\section*{Saturation on random hydroxyls: limits and scaling}

\subsection*{1. Model and conventions}

Trimethylaluminium meets isolated hydroxyls on an oxidised graphite basal plane. Model reaction, one site per molecule:
\begin{equation}
\mathrm{C{-}OH + Al(CH_3)_3 \longrightarrow C{-}O{-}Al(CH_3)_2 + CH_4}.
\end{equation}

Premises:
\begin{itemize}
\item Sites are Poisson points in the plane, with density $c$ per area.
\item A bound species is a disc of diameter $s$ centred on its site. Two centres closer than $s$ are forbidden.
\item Binding is irreversible and immobile.
\item Every site receives attempts at the same rate $k$, independently of all other sites. An attempt succeeds if the disc fits.
\end{itemize}
Notation: $n$ is the density of bound discs, $n_{\rm sat}$ its value after an unlimited pulse, and $A=\pi s^2$ the area in which one disc forbids further centres. The disc itself covers $A/4$.

\subsection*{2. Mapping to continuum adsorption}

The first attempt on a site settles its fate: an occupied site stays occupied, and a blocked site stays blocked. At saturation the order of first attempts is therefore all that matters.

Give each site a mark $w$, uniform on $[0,c]$, that increases with its first-attempt time. The marked sites form a Poisson process of unit intensity in (area)$\times w$. Continuum random sequential adsorption has the same process of attempts, with $w$ the accumulated attempts per area, and the same acceptance rule. With $N(w)$ the continuum density after $w$ attempts per area,
\begin{equation}
n_{\rm sat}(c)=N(c).
\end{equation}

\subsection*{3. Dimensional analysis}

Saturation depends on $c$ and $s$ alone, and these form one dimensionless group:
\begin{equation}
s^2 n_{\rm sat}=f(u),\qquad u=cs^2 .
\end{equation}
A finite pulse of length $t$ adds the group $kt$. Small $c$ at fixed $s$ and small $s$ at fixed $c$ are the same limit, $u\to0$.

\subsection*{4. Sparse sites, $u\to0$}

Let $\varphi(w)=dN/dw$ be the probability that an attempt with mark $w$ succeeds.

\emph{Lower bound.} Success is certain if no earlier site lies within $s$, so $\varphi\ge e^{-Aw}$ and
\begin{equation}
f(u)\ \ge\ \frac{1-e^{-\pi u}}{\pi}.
\end{equation}

\emph{Upper bound.} Let $M$ be the number of discs already centred within $s$ of the attempt. Then $\varphi=1-P(M\ge1)$, and Bonferroni's inequality gives
\begin{equation}
\varphi\le 1-\langle M\rangle+\tfrac12\langle M(M-1)\rangle .
\end{equation}
Here $\langle M\rangle=AN(w)\ge Aw-A^2w^2/2$ by the lower bound. The pair density of bound discs is at most $w^2$ at separations $\ge s$, and zero below. Two circles of radius $s$ with centres $r$ apart overlap in
\begin{equation}
L(r)=2s^2\arccos\frac{r}{2s}-\frac r2\sqrt{4s^2-r^2},
\end{equation}
so
\begin{equation}
\langle M(M-1)\rangle\le w^2\int_0^s 2\pi r\,[\pi s^2-L(r)]\,dr=\frac{3\sqrt3\,\pi}{4}\,s^4w^2 .
\end{equation}
Integration of $\varphi$ from $0$ to $c$ yields
\begin{equation}
f(u)\ \le\ u-\frac{\pi}{2}u^2+\left(\frac{\pi^2}{6}+\frac{\sqrt3\,\pi}{8}\right)u^3 .
\end{equation}

\emph{Expansion.} The two bounds agree through $u^2$. At the next order, the pair density equals $w^2$ up to $O(w^3)$ at allowed separations, and triples contribute $O(w^3)$ to $\varphi$. The upper bound thus has the true cubic coefficient:
\begin{equation}
n_{\rm sat}=c-\frac{\pi s^2}{2}c^2+\left(\frac{\pi^2}{6}+\frac{\sqrt3\,\pi}{8}\right)s^4c^3+O(s^6c^4).
\end{equation}

\emph{Reading.} The density of site pairs closer than $s$ is $\pi s^2c^2/2$, and each isolated pair loses one site. This fixes the factor $1/2$.

\emph{Cluster check.} Three mutually blocking sites hold 1 disc. A chain of three holds 1 disc if its middle site comes first (probability $1/3$), otherwise 2, with mean $5/3$. After subtraction of the pair terms, the triangle contributes $1$ and the chain $2/3$. Integrated over positions, with three choices of middle site and a factor $1/3!$, they reproduce the cubic coefficient.

\emph{Limit of the quadratic form.} It has a maximum at $u=1/\pi$, whereas $f'(u)\ge e^{-\pi u}>0$. The turnover is an artefact of truncation.

\subsection*{5. Crowded sites, $u\to\infty$}

The density tends to a jammed value, $f\to\nu_J$. Two theorems bracket it. In the jammed state the circles of radius $s$ about the centres cover the plane, so Kershner's covering theorem bounds $\nu_J$ from below. The discs do not overlap, so Thue's packing theorem bounds it from above:
\begin{equation}
\frac{2}{3\sqrt3}\le\nu_J\le\frac{2}{\sqrt3},
\end{equation}
that is, $0.385\le\nu_J\le1.15$.

\emph{Leading correction.} Further premises for the late stage, from some large $w_0$ on:
\begin{itemize}
\item The places where a centre still fits are isolated targets. Each takes one disc, which does not affect the others.
\item A target of linear size $h$ has area $\alpha h^2$.
\item The number of targets per area and per $h$ tends to a constant $g_0>0$ as $h\to0$.
\end{itemize}
A target survives to $w=c$ with probability $e^{-\alpha h^2(c-w_0)}$. For $c\gg w_0$ small $h$ dominates, and
\begin{equation}
n_J-n_{\rm sat}\simeq g_0\int_0^\infty e^{-\alpha h^2c}\,dh=\frac{g_0}{2}\sqrt{\frac{\pi}{\alpha c}},
\end{equation}
\begin{equation}
f(u)\simeq\nu_J-K u^{-1/2},\qquad K=\frac{g_0s^3}{2}\sqrt{\frac{\pi}{\alpha}} .
\end{equation}
The exponent follows from the premises; $K$ remains a constant of the model.

\subsection*{6. Sites on a line: the whole curve}

Put the sites on a straight line with density $\lambda$ per length, and let $u=\lambda s$. Measure lengths in $s$. Let $P(\ell,v)$ be the probability that a given segment of length $\ell\ge1$ is uncovered after $v$ attempts per length. It is lost to rods landing inside it or across either end:
\begin{equation}
\partial_vP=-(\ell-1)P-2\int_0^1P(\ell+y,v)\,dy .
\end{equation}
The form $P=e^{-(\ell-1)v}\varphi_1(v)$ solves this with
\begin{equation}
\varphi_1(v)=\exp\!\left[-2\int_0^v\frac{1-e^{-y}}{y}\,dy\right],\qquad f_1(u)=\int_0^u\varphi_1\,dv .
\end{equation}
Here $f_1$ is the number of bound rods per length $s$. Its limits are
\begin{equation}
f_1=u-u^2+\tfrac56u^3+\dots,\qquad f_1\simeq\nu_1-\frac{e^{-2\gamma}}{u},
\end{equation}
with $\gamma$ Euler's constant and $\nu_1=f_1(\infty)=0.7476$. The target argument with target length in place of area also gives $u^{-1}$. Here the prefactor is known: $e^{-2\gamma}=0.315$.

\subsection*{7. Crossovers and local exponents}

Define the crossover by the intersection of the leading laws $f=u$ and $f=\nu_J$:
\begin{equation}
u_\times=\nu_J,\qquad c_\times=\frac{\nu_J}{s^2},\qquad s_\times=\sqrt{\frac{\nu_J}{c}} .
\end{equation}
The leading correction amounts to a fraction $\delta$ of the leading law at
\begin{equation}
u=\frac{2\delta}{\pi}\ \ \text{(sparse)},\qquad u=\left(\frac{K}{\delta\,\nu_J}\right)^2\ \ \text{(crowded)}.
\end{equation}
The local exponents follow from $n_{\rm sat}=f(cs^2)/s^2$:
\begin{equation}
\frac{\partial\ln n_{\rm sat}}{\partial\ln c}=\frac{uf'}{f},\qquad
\frac{\partial\ln n_{\rm sat}}{\partial\ln s}=2\left(\frac{uf'}{f}-1\right).
\end{equation}

\begin{center}
\begin{tabular}{lll}
 & sparse & crowded\\ \hline
exponent in $c$ & $1-\pi u/2$ & $(K/2\nu_J)\,u^{-1/2}$\\
exponent in $s$ & $-\pi u$ & $-2+(K/\nu_J)\,u^{-1/2}$
\end{tabular}
\end{center}

Sparse saturation counts sites; crowded saturation measures disc size.

\subsection*{8. Finite pulse}

After time $t$ a fraction $p=1-e^{-kt}$ of the sites has been attempted. These sites are again Poisson points, now of density $cp$, and their order is random. Hence
\begin{equation}
s^2n(t)=f\big(u(1-e^{-kt})\big).
\end{equation}

\emph{Short pulse}, $kt\to0$ at fixed $u$:
\begin{equation}
n=ckt\left[1-\tfrac12(1+\pi u)\,kt+\dots\right].
\end{equation}
The 1 in the bracket comes from repeated attempts on the same site, the $\pi u$ from blocking. The two corrections are equal at $u=1/\pi$.

\emph{Long pulse}, $kt\to\infty$ at fixed $u$:
\begin{equation}
n_{\rm sat}-n\simeq c\,e^{-kt}f'(u),\qquad f'(u)=1-\pi u+\dots\ \ (u\to0).
\end{equation}

\emph{Crowded sites}, $u\gg\nu_J$, have three stages:
\begin{itemize}
\item $kt\ll\nu_J/u$: linear uptake, $n\simeq ckt$.
\item $\nu_J/u\ll kt\ll1$: slow filling, $s^2n\simeq\nu_J-K(ukt)^{-1/2}$.
\item $kt\gg1$: the sites run out, $s^2(n_{\rm sat}-n)\simeq\tfrac12Ku^{-1/2}e^{-kt}$.
\end{itemize}
The crossovers lie at $kt\approx\nu_J/u$ and $kt\approx1$.

\subsection*{9. Numbers for the graphite model}

Graphite has $a=2.461$ \AA\ (300 K; compiled value, Wikipedia). The top layer has two atoms per cell of area $\sqrt3a^2/2$:
\begin{equation}
n_{\rm C}=\frac{4}{\sqrt3\,a^2}=38.1\ \mathrm{nm^{-2}} .
\end{equation}
A fraction $x$ of these atoms carries a hydroxyl, so $c=xn_{\rm C}$. The lattice sets the density alone; the positions stay Poisson points as in Section 1. The disc diameter is assumed to be $s=0.7$ nm. All results below are the model's.

The fraction of sites used, $n_{\rm sat}/c$, lies between the bounds of Section 4:
\begin{center}
\begin{tabular}{lllll}
$x$ (\%) & $c$ (nm$^{-2}$) & $u$ & lower bound & upper bound\\ \hline
0.1 & 0.0381 & 0.0187 & 0.9712 & 0.9715\\
0.3 & 0.114 & 0.0561 & 0.9169 & 0.9193\\
1 & 0.381 & 0.187 & 0.7564 & 0.7877
\end{tabular}
\end{center}
All three rows lie below the lower bound on $u_\times$.

The hydroxyl fraction $x$ is varied at fixed disc diameter $s=0.7$ nm, and the two bounds on $n_{\rm sat}/c$ are plotted with the leading-loss form $1-\pi u/2$. The bounds nearly coincide for sparse sites and separate as $x$ grows. The leading-loss form falls below the lower bound, so it overstates the blocking.

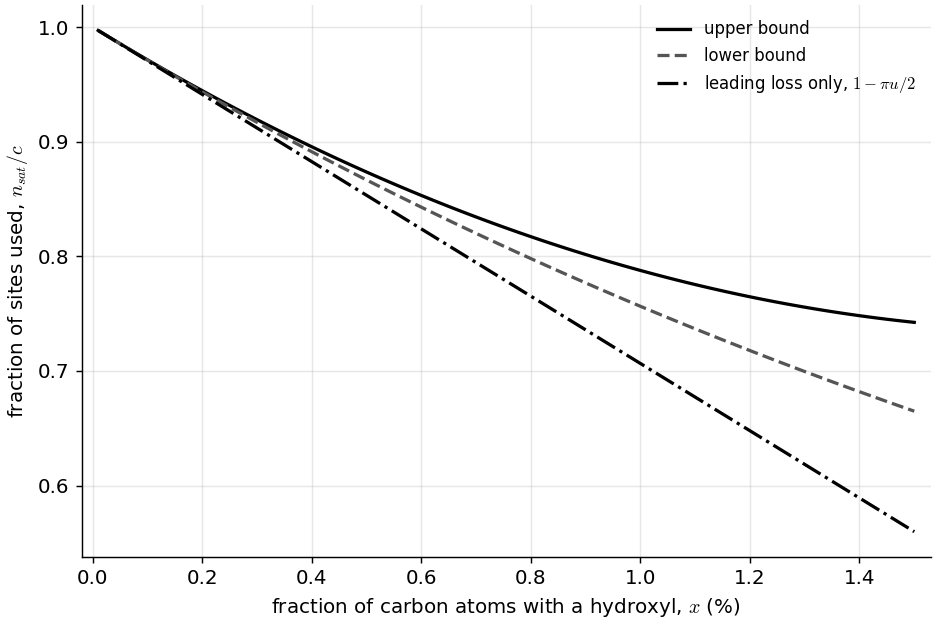

\begin{itemize}
\item \emph{Onset of blocking.} The leading loss $\pi u/2$ reaches 10\,\% at $x=0.341$\,\%.
\item \emph{Crossover in site fraction.} $x_\times=\nu_J/(s^2n_{\rm C})$ lies between 2.06\,\% and 6.18\,\%.
\item \emph{Crossover in disc size.} At $x=0.3$\,\%, $s_\times$ lies between 1.83 nm and 3.18 nm.
\item \emph{Jammed density.} For $u\to\infty$ at the assumed $s$, $n_J$ lies between 0.786 and 2.36 nm$^{-2}$.
\item \emph{Finite pulse.} Assume $k=10$ s$^{-1}$ and let $t=0.3$ s. Then $p=0.950$. At $x=0.3$\,\% the bounds, taken at $up$, give $n(t)$ between 0.1001 and 0.1003 nm$^{-2}$.
\end{itemize}
Each disc holds one aluminium atom, so these densities are also the aluminium uptake of the first half-cycle.